\section{Debye--Gr\"uneisen free energy and Mie--Gr\"uneisen equation of state}

The static energy of a crystal as a function of volume, together with one volume-dependent Debye temperature, determines a free energy $F(V,T)$. This function and its derivatives give the pressure, the thermal expansion and the chemical potential of the phase.

\subsection{Premises and conventions}

Let $V$ be the volume per atom. The quantities $E$, $F$, $U$, $S$ and the heat capacity $C_V$ are also per atom, $k$ is Boltzmann's constant, and the pressure $p$ is positive in compression. The derivation uses the following premises.

\begin{enumerate}
\item The phase is a cubic elemental crystal under hydrostatic pressure. It has so many atoms that surface terms and the three uniform translations drop out of quantities per atom.
\item The electrons stay in their ground state. With the nuclei at rest on their lattice sites, the energy is $E(V)$.
\item At each fixed $V$ the nuclei vibrate harmonically. The frequencies depend on $V$ but not on $T$ (quasi-harmonic premise).
\item The number of modes per atom and per unit angular frequency $\omega$ has the Debye form
\begin{equation}
g(\omega)=\frac{9\omega^2}{\omega_D^3}\quad(0<\omega<\omega_D),\qquad g(\omega)=0\quad(\omega>\omega_D),
\label{eq:dos}
\end{equation}
with $\hbar\omega_D=k\theta$ and $\theta=\theta(V)$. Its integral is 3, the number of vibrational degrees of freedom per atom.
\end{enumerate}

The Gr\"uneisen parameter is defined by
\begin{equation}
\gamma(V)=-\frac{d\ln\theta}{d\ln V},\qquad\text{so that}\qquad \frac{d\theta}{dV}=-\frac{\gamma\theta}{V}.
\label{eq:gamma}
\end{equation}
Since $\theta$ depends on $V$ alone, so does $\gamma$. We abbreviate $x=\theta/T$ and use the Debye function
\begin{equation}
D_3(x)=\frac{3}{x^3}\int_0^x\frac{y^3}{e^y-1}\,dy .
\label{eq:debye}
\end{equation}

\subsection{The free energy}

A harmonic mode of frequency $\omega$ has the levels $\hbar\omega(n+\tfrac12)$ with $n=0,1,2,\dots$. With $y=\hbar\omega/kT$ its partition function is a geometric series,
\begin{equation}
z=\sum_{n=0}^{\infty}e^{-y(n+1/2)}=\frac{e^{-y/2}}{1-e^{-y}}=\frac{1}{2\sinh(y/2)} .
\label{eq:z}
\end{equation}
The free energy of the mode is therefore
\begin{equation}
f(\omega)=-kT\ln z=\tfrac12\hbar\omega+kT\ln\left(1-e^{-\hbar\omega/kT}\right).
\label{eq:mode}
\end{equation}
Independent modes have additive free energies, so that $F=E+\int_0^{\omega_D}g f\,d\omega$. The zero-point part of the integral is
\begin{equation}
\frac{9}{\omega_D^3}\int_0^{\omega_D}\frac{\hbar\omega^3}{2}\,d\omega=\frac98\hbar\omega_D=\frac98k\theta .
\label{eq:zp}
\end{equation}
In the thermal part we substitute $y=\hbar\omega/kT$, whose upper limit is $x$, and integrate by parts:
\begin{align}
\frac{9kT}{x^3}\int_0^x y^2\ln(1-e^{-y})\,dy
&=\frac{9kT}{x^3}\left[\frac{x^3}{3}\ln(1-e^{-x})-\frac13\int_0^x\frac{y^3}{e^y-1}\,dy\right]\nonumber\\
&=kT\left[3\ln(1-e^{-x})-D_3(x)\right].
\label{eq:parts}
\end{align}
The boundary term at $y=0$ vanishes because $y^3\ln y\to0$. The sum of the static, zero-point and thermal parts is the Debye--Gr\"uneisen free energy,
\begin{equation}
\boxed{F(V,T)=E(V)+\frac98k\theta+kT\left[3\ln\left(1-e^{-\theta/T}\right)-D_3\!\left(\frac{\theta}{T}\right)\right]}
\label{eq:F}
\end{equation}
with $\theta=\theta(V)$.

\subsection{Energy, entropy and heat capacity}

The vibrational part of Eq.~\eqref{eq:F} can be written as $F_{\rm vib}=kT\varphi(x)$ with
\begin{equation}
\varphi(x)=\frac98x+3\ln(1-e^{-x})-D_3(x).
\label{eq:phi}
\end{equation}
Differentiating Eq.~\eqref{eq:debye} by the product rule gives
\begin{equation}
D_3'(x)=-\frac{3}{x}D_3(x)+\frac{3}{e^x-1}.
\label{eq:Dprime}
\end{equation}
The derivative of $3\ln(1-e^{-x})$ is $3/(e^x-1)$. It cancels the last term of $D_3'$ in $\varphi'$, which leaves
\begin{equation}
\varphi'(x)=\frac98+\frac{3}{x}D_3(x).
\label{eq:phiprime}
\end{equation}

At fixed volume $\partial x/\partial T=-x/T$. The entropy is then
\begin{equation}
S=-\left(\frac{\partial F}{\partial T}\right)_V=k\left[x\varphi'-\varphi\right]=k\left[4D_3(x)-3\ln(1-e^{-x})\right].
\label{eq:S}
\end{equation}
The vibrational energy $U_{\rm vib}=F_{\rm vib}+TS$ equals $kT\,x\varphi'(x)$, that is,
\begin{equation}
U_{\rm vib}=\frac98k\theta+3kT\,D_3(x).
\label{eq:U}
\end{equation}
It includes the zero-point energy. Its temperature derivative at fixed volume is
\begin{equation}
C_V=3k\left[D_3-xD_3'\right]=3k\left[4D_3(x)-\frac{3x}{e^x-1}\right].
\label{eq:CV}
\end{equation}
Integration by parts brings this to the form
\begin{equation}
C_V=\frac{9k}{x^3}\int_0^x\frac{y^4e^y}{(e^y-1)^2}\,dy ,
\label{eq:CVint}
\end{equation}
whose integrand is positive. Hence $C_V>0$ at every $T>0$.

\subsection{The equation of state}

The pressure is $p=-(\partial F/\partial V)_T$. At fixed temperature the vibrational part depends on volume through $x=\theta(V)/T$ alone, and Eq.~\eqref{eq:gamma} gives $(\partial x/\partial V)_T=-\gamma x/V$. Therefore
\begin{equation}
p=-\frac{dE}{dV}-kT\varphi'(x)\left(-\frac{\gamma x}{V}\right)=-\frac{dE}{dV}+\frac{\gamma}{V}\,kT\,x\varphi'(x).
\label{eq:pstep}
\end{equation}
The last product is the energy $U_{\rm vib}$ of Eq.~\eqref{eq:U}. This yields the Mie--Gr\"uneisen equation of state,
\begin{equation}
\boxed{p(V,T)=-\frac{dE}{dV}+\gamma(V)\,\frac{U_{\rm vib}(V,T)}{V}}
\label{eq:MG}
\end{equation}

As $T\to0$ the product $T D_3(\theta/T)$ vanishes, and a zero-point pressure $\tfrac98\gamma k\theta/V$ remains. The minimum of $E(V)$ is thus not the zero-pressure volume at $T=0$ when $\gamma\neq0$.

For two temperatures at the same volume, the static terms cancel:
\begin{equation}
p(V,T_2)-p(V,T_1)=\frac{\gamma(V)}{V}\left[U_{\rm vib}(V,T_2)-U_{\rm vib}(V,T_1)\right].
\label{eq:isochore}
\end{equation}
In the limit of a small temperature difference this becomes
\begin{equation}
\left(\frac{\partial p}{\partial T}\right)_V=\frac{\gamma C_V}{V}.
\label{eq:dpdT}
\end{equation}

\subsection{Thermal expansion}

The volumetric expansion coefficient and the isothermal bulk modulus are defined by
\begin{equation}
\alpha_V=\frac1V\left(\frac{\partial V}{\partial T}\right)_p,\qquad
B_T=-V\left(\frac{\partial p}{\partial V}\right)_T .
\label{eq:defs}
\end{equation}
We take the phase to be mechanically stable against a volume change, $B_T>0$. Along a path of constant pressure,
\begin{equation}
0=dp=\left(\frac{\partial p}{\partial T}\right)_V dT-\frac{B_T}{V}\,dV .
\label{eq:isobar}
\end{equation}
Solving for $dV/(V\,dT)$ and inserting Eq.~\eqref{eq:dpdT}, we obtain
\begin{equation}
\boxed{\alpha_V=\frac{1}{B_T}\left(\frac{\partial p}{\partial T}\right)_V=\frac{\gamma C_V}{B_TV}}
\label{eq:alpha}
\end{equation}
Since $C_V$, $B_T$ and $V$ are positive, $\alpha_V$ has the sign of $\gamma$: the crystal expands on heating if its Debye temperature falls with increasing volume.

The modulus in Eq.~\eqref{eq:alpha} belongs to the full free energy. To express it through the model functions, we need the volume derivative of $U_{\rm vib}$. From Eqs.~\eqref{eq:U} and \eqref{eq:CV},
\begin{equation}
\theta\left(\frac{\partial U_{\rm vib}}{\partial\theta}\right)_T=\frac98k\theta+3kT\,xD_3'(x)=U_{\rm vib}-TC_V ,
\label{eq:dUdtheta}
\end{equation}
and hence $(\partial U_{\rm vib}/\partial V)_T=-(\gamma/V)(U_{\rm vib}-TC_V)$. With $q=d\ln\gamma/d\ln V$, for $\gamma\neq0$, differentiation of Eq.~\eqref{eq:MG} gives
\begin{equation}
B_T=V\frac{d^2E}{dV^2}+\frac{\gamma U_{\rm vib}}{V}(1+\gamma-q)-\frac{\gamma^2TC_V}{V}.
\label{eq:BT}
\end{equation}

\subsection{The adiabatic bulk modulus}

Elastic constants may refer to constant entropy instead of constant temperature. By Eq.~\eqref{eq:S} the entropy is a function of $x=\theta/T$ alone, and it is strictly monotonic because $(\partial S/\partial T)_V=C_V/T>0$. A reversible adiabatic change therefore keeps $\theta/T$ constant:
\begin{equation}
\frac{dT}{T}=\frac{d\theta}{\theta}=-\gamma\frac{dV}{V}\qquad(S\ \text{constant}).
\label{eq:adiabat}
\end{equation}
The adiabatic modulus $B_S=-V(\partial p/\partial V)_S$ follows from the chain rule,
\begin{equation}
B_S=B_T-V\left(\frac{\partial p}{\partial T}\right)_V\left(\frac{\partial T}{\partial V}\right)_S
=B_T+\frac{\gamma^2TC_V}{V}=B_T\left(1+\gamma\alpha_VT\right),
\label{eq:BS}
\end{equation}
where the last step uses Eq.~\eqref{eq:alpha}.

\subsection{Chemical potential of the phase}

At given $p$ and $T$ the equilibrium volume solves Eq.~\eqref{eq:MG}, and the chemical potential per atom is $\mu=F+pV$ at that volume. Its differential is
\begin{equation}
d\mu=\left(\frac{\partial F}{\partial T}\right)_V dT+\left[\left(\frac{\partial F}{\partial V}\right)_T+p\right]dV+V\,dp=-S\,dT+V\,dp ,
\label{eq:mu}
\end{equation}
since the bracket vanishes at equilibrium. The second derivative of $F+pV$ with respect to $V$ at fixed $p$ and $T$ is $B_T/V>0$, so the solution is a local minimum. Two phases of the same element coexist at the temperatures and pressures where their values of $\mu$ are equal, provided that both energies $E(V)$ are counted from the same zero.

\subsection{Temperatures far above the Debye temperature}

For $x\to0$ we expand the integrand of Eq.~\eqref{eq:debye} with
\begin{equation}
\frac{y}{e^y-1}=1-\frac y2+\frac{y^2}{12}+O(y^4).
\label{eq:bern}
\end{equation}
Multiplication by $y^2$ and integration from 0 to $x$ give
\begin{equation}
D_3(x)=1-\frac38x+\frac{x^2}{20}+O(x^4).
\label{eq:D3series}
\end{equation}
In Eq.~\eqref{eq:U} the linear term contributes $-\tfrac98k\theta$ and cancels the zero-point energy. What remains is
\begin{equation}
U_{\rm vib}=3kT\left[1+\frac{x^2}{20}+O(x^4)\right],\qquad
C_V=3k\left[1-\frac{x^2}{20}+O(x^4)\right].
\label{eq:Uhigh}
\end{equation}
The leading term of $U_{\rm vib}$ is the classical energy $3kT$, with no added zero-point term. Inserting Eq.~\eqref{eq:D3series} and $\ln(1-e^{-x})=\ln x-x/2+x^2/24+O(x^4)$ into Eq.~\eqref{eq:phi} gives the corresponding free energy,
\begin{equation}
F=E(V)+3kT\left[\ln\frac{\theta}{T}-\frac13+\frac{x^2}{40}+O(x^4)\right].
\label{eq:Fhigh}
\end{equation}
The equation of state and the expansion coefficient become
\begin{equation}
p=-\frac{dE}{dV}+\frac{3\gamma kT}{V}\left[1+\frac{x^2}{20}+O(x^4)\right],\qquad
\alpha_V=\frac{3\gamma k}{B_TV}\left[1-\frac{x^2}{20}+O(x^4)\right].
\label{eq:high}
\end{equation}
To leading order the pressure at fixed volume thus varies linearly with temperature, with slope $3\gamma k/V$.

\subsection{Numerical illustration: lead heated at constant volume}

A crystal of fcc Pb at $T_1=$ 293 K and zero pressure is heated to $T_2=$ 500 K while its volume is held fixed. We seek the final pressure.

The compiled data are the elastic constants $C_{11}=$ 49.66 GPa and $C_{12}=$ 42.31 GPa at room temperature (Blaschke), the Debye temperature $\theta=$ 105 K (Wikipedia), and the linear expansion coefficient $\alpha_L=$ 28.9 ppm/K at 293 K (Kaye and Laby Online). The volume per atom is an assumed parameter, $V=$ 30 \AA$^3$. We further assume that the elastic constants are adiabatic, and that they and $\theta$ apply to the initial state. The results below are those of this model.

A cubic crystal expands equally in all directions, so that
\begin{equation}
\alpha_V=3\alpha_L .
\end{equation}
This is 8.67 × 10⁻⁵ K$^{-1}$. An equal strain $d\varepsilon$ along the three cube axes produces the normal stress $(C_{11}+2C_{12})\,d\varepsilon$ and the relative volume change $3\,d\varepsilon$. Hence
\begin{equation}
B_S=\frac{C_{11}+2C_{12}}{3},
\end{equation}
which is 44.8 GPa.

At $T_1$ the ratio $x=\theta/T_1$ is 0.358, and Eq.~\eqref{eq:CV} gives $C_V/3k=$ 0.9936, less than one percent below the classical value. To find $\gamma$, we eliminate $B_T$ between Eqs.~\eqref{eq:alpha} and \eqref{eq:BS}:
\begin{equation}
\gamma\left(1+\gamma\alpha_VT_1\right)=\gamma_0,\qquad \gamma_0=\frac{\alpha_VB_SV}{C_V}.
\label{eq:quad}
\end{equation}
The product of the two roots of this quadratic equation is negative. Equation~\eqref{eq:alpha} with $\alpha_V>0$ requires the positive root,
\begin{equation}
\gamma=\frac{\sqrt{1+4\alpha_VT_1\gamma_0}-1}{2\alpha_VT_1}.
\label{eq:groot}
\end{equation}
With $\gamma_0=$ 2.83 the result is $\gamma=$ 2.65, and Eq.~\eqref{eq:BS} gives $B_T=$ 41.9 GPa.

In the initial state the vibrational pressure $\gamma U_{\rm vib}/V$ is 1.08 GPa. Since the total pressure is zero, $dE/dV$ has this same value, and the static lattice alone would contract.

At constant volume $\theta$ and $\gamma$ do not change. Equation~\eqref{eq:isochore}, with $U_{\rm vib}$ from Eq.~\eqref{eq:U} at both temperatures, gives the final pressure
\begin{equation}
p(V,T_2)=\frac{\gamma}{V}\left[U_{\rm vib}(V,T_2)-U_{\rm vib}(V,T_1)\right],
\end{equation}
which is 0.755 GPa. The classical expression $3\gamma k(T_2-T_1)/V$ gives 0.757 GPa, larger by 0.38 percent. The sign of the difference follows from Eq.~\eqref{eq:Uhigh}: the quantum term $3k\theta^2/(20T)$ in the energy decreases on heating.

The plot below shows the vibrational pressure $\gamma U_{\rm vib}/V$ of this model of lead and its classical approximation $3\gamma kT/V$ against temperature, with $V=$ 30 \AA$^3$, $\theta=$ 105 K and $\gamma=$ 2.65 held fixed. Toward $T=0$ the full curve levels off at the zero-point pressure of 0.144 GPa, while the classical line goes to zero. The gap between them narrows on heating and is already small at $T=\theta$.

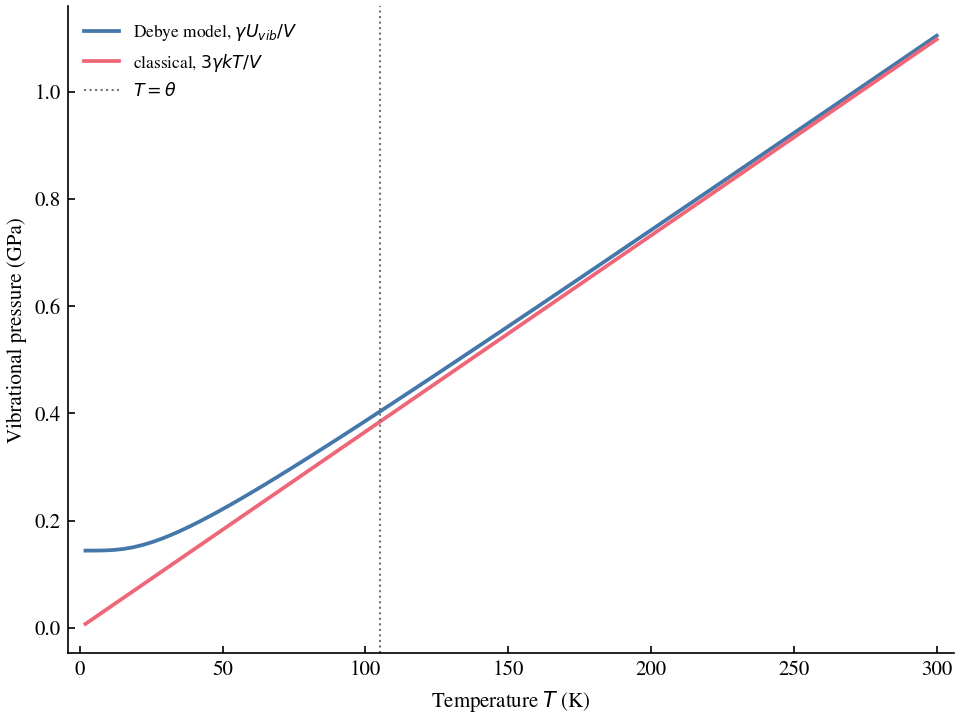

